# Wafer scaling from oblique metal deposition over alignment marks

## Premises

**Student:** The mark is etched into the wafer before any metal arrives, and deposition does not move it. How can a metal film cause an overlay error, let alone one that looks like a change in the size of the wafer?

**Lecturer:** The sensor of our model reads the top of the film, while the next layer has to be placed on the pattern underneath. We shall compute the lateral offset between the two at one mark, and then its variation from mark to mark.

The $z$ axis is the wafer normal and points to the side of the source. Near one mark, $\mathbf x=(x,y)$ is the position in the wafer plane and $\tau$ is the time since deposition began. The surface is $z=h(\mathbf x,\tau)$, starting from $h_0(\mathbf x)$. The letter $t$ denotes the thickness reached on a flat area beside the mark.

A direction of arrival is given by the unit vector $\mathbf s$ pointing from the surface back toward the place the atom came from, so the atom travels along $-\mathbf s$. With polar angle $\psi$ and azimuth $\varphi$,

$$\mathbf s=(\mathbf e\sin\psi,\ \cos\psi),\qquad \mathbf e=(\cos\varphi,\ \sin\varphi),$$

and the element of solid angle is $d\omega=\sin\psi\,d\psi\,d\varphi$. For a single mark I need four premises.

1. **Ballistic arrival.** Atoms fly in straight lines. The number arriving from $d\omega$, per unit time and per unit area perpendicular to $\mathbf s$, is $I(\mathbf s)\,d\omega$. The intensity $I$ is constant in time and across the mark, and it vanishes outside a cone $\psi\le\psi_m<\pi/2$.
2. **Growth in place.** Each atom stays where it lands and adds a fixed volume $w$ to the film. There is no surface diffusion, re-emission or etching.
3. **Gentle topography.** The surface is smooth, and its initial slope obeys $|\nabla h_0|\le m$ with $m\tan\psi_m<1$.
4. **A sensor of the top surface.** The reading depends on the shape and lateral position of the top surface. A rigid lateral shift of that surface shifts the reading by the same vector, and a uniform rise leaves it unchanged. The reading for the profile $h_0$ defines the true position of the mark.

## Why there are no shadows

**Student:** Oblique flux on a ridge should cast a shadow. You have not excluded that.

**Lecturer:** Premise 3 excludes it. Start at any surface point and follow $\mathbf s$ back toward the source. Over a horizontal distance $\ell$ the ray rises by $\ell\cot\psi\ge\ell\cot\psi_m$, while the terrain rises by at most $m\ell$. Since $m<\cot\psi_m$, the ray stays above the terrain.

Each surface element also faces every direction in the cone. Its outward unit normal is

$$\mathbf n=\frac{(-\nabla h,\ 1)}{\sqrt{1+|\nabla h|^2}},$$

and so, for slopes up to $m$,

$$\mathbf s\cdot\mathbf n=\frac{\cos\psi\,(1-\tan\psi\ \mathbf e\cdot\nabla h)}{\sqrt{1+|\nabla h|^2}}\ge\frac{\cos\psi\,(1-m\tan\psi_m)}{\sqrt{1+|\nabla h|^2}}>0. \tag{1}$$

Every point of the mark therefore receives atoms from the whole cone.

**Student:** That covers the starting surface. The film could steepen as it grows and then begin to shadow itself.

**Lecturer:** The inequality in premise 3 is strict, so a smoothly evolving surface stays free of shadows for some initial interval. We solve the growth law on that interval and then check whether the interval can end.

## The growth law

**Lecturer:** A surface element of area $dA$ presents the area $(\mathbf s\cdot\mathbf n)\,dA$ to atoms from direction $\mathbf s$. By premises 1 and 2, the volume it gains per unit time is

$$w\,dA\int I(\mathbf s)\,(\mathbf s\cdot\mathbf n)\,d\omega=(\mathbf V\cdot\mathbf n)\,dA,\qquad \mathbf V\equiv w\int I(\mathbf s)\,\mathbf s\,d\omega. \tag{2}$$

Without shadows the domain of integration is the same cone at every point. The vector $\mathbf V$, which has the dimensions of a velocity, is then the same all over the mark. Write its component in the wafer plane as $\mathbf V_\parallel$ and its vertical component as $V_z$.

The element covers a footprint $dA/\sqrt{1+|\nabla h|^2}$ in the wafer plane. The volume gained per unit time also equals that footprint times $\partial h/\partial\tau$. Equating the two expressions gives

$$\frac{\partial h}{\partial\tau}=\sqrt{1+|\nabla h|^2}\ \mathbf V\cdot\mathbf n=V_z-\mathbf V_\parallel\cdot\nabla h. \tag{3}$$

**Student:** That is linear in the slope. You must have dropped the terms in $|\nabla h|^2$.

**Lecturer:** The square root from the footprint cancels the square root in $\mathbf n$, so no expansion was made. Gentleness entered through the absence of shadows.

To solve (3), follow a point that moves in the plane as $\mathbf x(\tau)=\mathbf x_0+\mathbf V_\parallel\tau$. By the chain rule, the height above that point changes at the rate

$$\frac{dh}{d\tau}=\frac{\partial h}{\partial\tau}+\mathbf V_\parallel\cdot\nabla h=V_z .$$

Its height is therefore $h_0(\mathbf x_0)+V_z\tau$. One such path passes through each $\mathbf x$ at each time, and eliminating $\mathbf x_0$ gives

$$h(\mathbf x,\tau)=h_0(\mathbf x-\mathbf V_\parallel\tau)+V_z\tau. \tag{4}$$

This is the original surface, translated rigidly by $\mathbf V\tau$. Its slopes are the original slopes, so they remain bounded by $m$. There is thus no first instant at which a shadow can form, and (4) holds for the whole deposition.

On a flat area (4) gives $t=V_z\tau$. Define the mean flux angle $\theta$ as the angle between $\mathbf V$ and the wafer normal. The lateral displacement $\mathbf u=\mathbf V_\parallel\tau$ then becomes

$$\mathbf u=t\,\frac{\mathbf V_\parallel}{V_z},\qquad |\mathbf u|=t\tan\theta. \tag{5}$$

The atomic volume and the overall deposition rate have cancelled. Since $\mathbf V$ is a sum of vectors that point back toward the source, the visible mark moves toward the source.

## The direction and the mean

**Student:** I distrust that sign. The atoms travel away from the source, so they should carry the mark away from it.

**Lecturer:** By premise 2 no atom moves after landing. A feature shifts because its two flanks rise at different rates. Put the source on the $+x$ side, so that $V_x>0$. A flank that descends toward $+x$ faces the source, and by (3) it rises at $V_z+V_x|\partial h/\partial x|$. A flank that climbs toward $+x$ rises at $V_z-V_x|\partial h/\partial x|$.

Compared with the flat, a ridge thus gains height on its source side and loses height on its far side, which moves it toward the source. In a trench the flank facing the source is the far wall. That wall fills in faster while the near wall falls behind, so the trench moves toward the source too.

**Student:** A real cone contains many directions, each with its own $t\tan\psi$. Surely the mark is smeared over that range of shifts.

**Lecturer:** Equation (2) adds the velocity vectors of the different directions, and their sum produces a single translation. The number of atoms landing from $d\omega$ per unit time on unit flat area is $I\cos\psi\,d\omega$, so

$$\frac{\mathbf V_\parallel}{V_z}=\frac{\int(\mathbf e\tan\psi)\,I\cos\psi\,d\omega}{\int I\cos\psi\,d\omega}. \tag{6}$$

The displacement per unit thickness is therefore the average of the vector $\mathbf e\tan\psi$ over the landed atoms. This fixes what "mean flux angle" means. A single beam gives $\theta=\psi$. A distribution symmetric about the normal gives $\theta=0$ for any cone width allowed by premise 3.

**Student:** Then I shall etch a shallower mark, so that the flanks differ less in growth rate.

**Lecturer:** Halving the depth halves the difference in growth rate. It also halves the slope, so a given change of height corresponds to twice the lateral shift. The two factors cancel, and $h_0$ does not appear in (5).

## What the sensor reads

**Student:** Premise 4 seems to assume the answer. A sensor that measures diffraction phases might notice that the deposition was lopsided.

**Lecturer:** Take a model of such a sensor. Let the mark be a grating of period $P$ along $x$, lit at normal incidence with wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$. Treat the surface as an opaque scalar phase screen, with reflected amplitude $a_0e^{-2ikh(x)}$ and constant $a_0$. The amplitude of diffraction order $n$ is

$$c_n=\frac{a_0}{P}\int_0^P e^{-2ikh(x)}\,e^{-2\pi inx/P}\,dx. \tag{7}$$

For a pair of nonvanishing orders $\pm n$, with $n>0$, define the position reading

$$X_n=-\frac{P}{4\pi n}\arg\frac{c_n}{c_{-n}}, \tag{8}$$

which is determined modulo $P/(2n)$. Insert $h=h_0(x-u_x)+t$ in (7) and change the variable to $x-u_x$. The integrand is periodic, so the limits can be moved back to $0$ and $P$. With $c_n^{(0)}$ the amplitude for the profile $h_0$,

$$c_n=e^{-2ikt}\,e^{-2\pi inu_x/P}\,c_n^{(0)}. \tag{9}$$

The thickness factor is common to both orders and cancels in their ratio. The phase of the ratio changes by $-4\pi nu_x/P$, so $X_n$ changes by $u_x$. This sensor satisfies premise 4.

**Student:** I could still compare the intensities of opposite orders, or use a second wavelength.

**Lecturer:** Equation (9) leaves every $|c_n|$ unchanged, and the change in $X_n$ contains neither $\lambda$ nor $n$. More generally, (4) is the same surface that would result if the mark had been etched at a position displaced by $\mathbf u$ and then coated at normal incidence. No measurement of the top surface alone can distinguish two identical surfaces.

## From one mark to the wafer

**Student:** A common shift of all marks would be a translation. Where does the scaling come from?

**Lecturer:** It comes from the variation of $\mathbf V$ across the wafer. Let $\mathbf r$ be the position of a mark measured from the wafer centre, with length $r$ and unit vector $\hat{\mathbf r}$, and let $R$ be the wafer radius. I add one premise.

5. **Radial tilt.** The thickness $t$ is the same at all marks. The vector $\mathbf V$ leans toward the wafer axis by $\theta=r/L$, where $L$ is a positive constant length and $R/L<\pi/2$.

Now $\mathbf V_\parallel$ points along $-\hat{\mathbf r}$, and (5) becomes

$$\mathbf u(\mathbf r)=-t\tan(r/L)\,\hat{\mathbf r}. \tag{10}$$

A wafer scaling $M$ is defined as the displacement field $\mathbf u=M\mathbf r$, with positive $M$ meaning expansion. The term of (10) that is linear in $r$ has this form, with

$$\boxed{M=-\frac{t}{L}} \tag{11}$$

The wafer appears contracted by the fraction $t/L$. If $\mathbf V$ leans away from the axis by the same angle, $\mathbf u$ reverses and the wafer appears expanded by that fraction.

**Student:** This time you have dropped something, because $\tan\theta$ is not $\theta$.

**Lecturer:** The remainder can be bounded. The derivative of $\tan\theta-\theta$ is $\tan^2\theta$, and $\sec^2\theta\ge1$, so for $0\le\theta<\pi/2$

$$0\le\tan\theta-\theta=\int_0^\theta\tan^2\chi\,d\chi\le\int_0^\theta\tan^2\chi\,\sec^2\chi\,d\chi=\tfrac13\tan^3\theta .$$

At every mark on the wafer, therefore,

$$|\mathbf u-M\mathbf r|\le\frac t3\tan^3\frac RL. \tag{12}$$

**Student:** An exposure tool fits translation and rotation as well as scaling. Could the error end up in those terms?

**Lecturer:** Let the tool fit $\mathbf T+M_{\rm fit}\mathbf r+\Theta\,\hat{\mathbf z}\times\mathbf r$ to the displacements $\mathbf u_i$ by least squares, using marks at $\mathbf r_i$ that come in opposite pairs. Because $\sum_i\mathbf r_i=0$ and $\mathbf r_i$ is perpendicular to $\hat{\mathbf z}\times\mathbf r_i$, the normal equations separate. The translation $\mathbf T$ is the mean of the $\mathbf u_i$, and

$$\Theta=\frac{\sum_i(\hat{\mathbf z}\times\mathbf r_i)\cdot\mathbf u_i}{\sum_i r_i^2},\qquad M_{\rm fit}=\frac{\sum_i\mathbf r_i\cdot\mathbf u_i}{\sum_i r_i^2}.$$

Opposite marks have opposite displacements, so $\mathbf T=0$. Each displacement is radial, so $\Theta=0$. With $\theta_i=r_i/L$, inserting (10) gives

$$M_{\rm fit}=-\frac tL\,\frac{\sum_i r_i^2\,(\tan\theta_i/\theta_i)}{\sum_i r_i^2}. \tag{13}$$

The last factor is a weighted mean of $\tan\theta_i/\theta_i$. It lies between $1$ and $(L/R)\tan(R/L)$, and so tends to $1$ as $R/L\to0$.

Define the overlay error as the position of the new pattern minus that of the buried one. A tool that follows the fitted marks prints with the error $M_{\rm fit}\mathbf r$, because the buried pattern has not moved. To first order in $r/L$, adding a scaling of $+t/L$ removes this error. If the thickness then changes by $\delta t$ while the correction is held fixed, a scaling of $-\delta t/L$ remains.

## The meaning of the length $L$

**Student:** For a point source on the axis at height $L$, geometry gives $\tan\theta=r/L$. Does a large $L$ then require an equally tall chamber?

**Lecturer:** The length $L$ is the reciprocal of the gradient of the mean angle. For an extended source it need not equal the source height, as the following model shows.

Take a plane model source at height $H$. At distance $r_s$ from the axis it emits equally in all directions with intensity $B_0(1-r_s^2/b^2)$, where $b$ sets how quickly the emission falls off. An ideal filter passes the directions $\psi\le\psi_m$. Require $b>R+H\tan\psi_m$, so that the emission is positive wherever the wafer sees it.

Intensity is conserved along a collision-free straight ray. A mark on the positive $x$ axis at radius $r$ sees, in direction $\mathbf s$, the source point $\mathbf r+H\tan\psi\,\mathbf e$. Hence

$$I=B_0\left[1-\frac{r^2+2rH\tan\psi\cos\varphi+H^2\tan^2\psi}{b^2}\right].$$

Insert this in (2). In $V_z$ the term in $\cos\varphi$ integrates to zero. In $V_x$ that term is the one that survives, through $\int_0^{2\pi}\cos^2\varphi\,d\varphi=\pi$, and $V_y$ vanishes. Both remaining components contain the same polar integral, which I abbreviate as

$$q=\frac{2}{\sin^2\psi_m}\int_0^{\psi_m}\frac{\sin^3\psi}{\cos\psi}\,d\psi=-\frac{2\ln\cos\psi_m}{\sin^2\psi_m}-1. \tag{14}$$

The integral follows from $\sin^3\psi/\cos\psi=\tan\psi-\sin\psi\cos\psi$. With $V_0=\pi wB_0\sin^2\psi_m$, the components are

$$V_z=V_0\left(1-\frac{r^2+qH^2}{b^2}\right),\qquad V_x=-V_0\,\frac{qHr}{b^2}.$$

The vector $\mathbf V$ leans toward the axis, with $\tan\theta=qHr/(b^2-qH^2-r^2)$. The gradient of $\theta$ at the centre is $1/L$, where

$$L=\frac{b^2-qH^2}{qH}. \tag{15}$$

At fixed height, $L$ grows without bound as the emission becomes uniform, that is, as $b\to\infty$.

**Student:** But your $V_z$ depends on $r$, so this source violates the uniform thickness of premise 5.

**Lecturer:** It satisfies premise 5 to first order in $r$, and we can apply (4) to it at each mark without that premise. With $t_0$ the thickness at the centre, the deposition time is $t_0/V_z(0)$. Multiplying both components by this time and using (15) gives

$$t(r)=t_0\left(1-\frac{r^2}{qHL}\right),\qquad u_x=-\frac{t_0}{L}\,r. \tag{16}$$

The thinning of the film cancels the nonlinear part of $\tan\theta$ in the product $t\tan\theta$. For this source the displacement is a pure scaling, $M=-t_0/L$.

To state the range of validity: the shift (5) rests on premises 1 to 3, and its appearance in the reading rests on premise 4. The scaling (11) follows either from premise 5, with the remainder bounded by (12), or from the model source, with $t$ taken at the centre.

## Numerical illustration

**Student:** How large is the error for aluminium-copper pad metal of thickness 1 µm on a 200 mm wafer, with $L$ equal to 50 m?

**Lecturer:** We treat the metal as a model film obeying the five premises, so no property of the alloy enters and the results are the model's. Assume a cone with $\tan\psi_m$ equal to 1. Assume also a sinusoidal mark $h_0=(d/2)\cos(2\pi x/P)$, with a depth $d$ of 0.2 µm and a period $P$ of 8 µm. Its largest slope, $m=\pi d/P$, is 0.0785. The product $m\tan\psi_m$ is then 0.0785, which is below 1 as premise 3 requires.

At the wafer edge, a radius of 100 mm, the mean flux angle is 0.00200 rad. By (10), a mark there appears displaced toward the centre by 2.00 nm. By (11), the wafer scaling is

$M=$ −2.00 × 10⁻⁸,

a contraction of 0.0200 nm per millimetre. By (12), the displacement departs from this pure scaling by at most 2.67 × 10⁻⁶ nm anywhere on the wafer.

The ratio $R/L$, which is the mean flux angle at the wafer edge, is varied in the plot, which shows the radial displacement of an edge mark under premise 5 with $t$ held at 1 µm. The full result (10) follows the pure scaling $MR$ at small angles and grows faster in magnitude at larger ones, but stays within the limit set by (12). Our example, with $R/L$ equal to 0.00200, lies very close to the origin, where the three curves cannot be told apart.

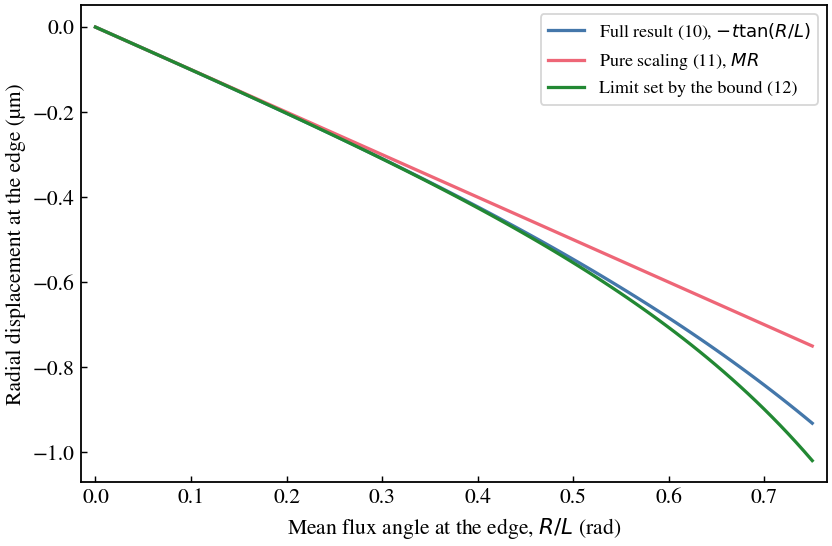

For a sensor with an assumed wavelength of 600 nm, (7) gives $|c_{\pm1}/a_0|$ equal to 0.569 for both first orders, with or without the film. At an edge mark whose period runs along the radius, the phase between these orders changes by 0.00314 rad in magnitude.

**Student:** And what source would give that value of $L$?

**Lecturer:** Take the model source at an assumed height of 100 mm. Equation (14) gives $q$ equal to 0.386, and (15) then requires $b$ to be 1.39 m. The wafer sees this source out to a radius of 200 mm, where the emission is 2.07 % below its central value. By (16), the film at the wafer edge is 0.518 % thinner than at the centre, and the scaling is the same $-t_0/L$.

A tool that follows the marks thus prints the edge of the next layer 2 nm too close to the centre. Adding an expansion of 0.0200 nm per millimetre removes that scaling error.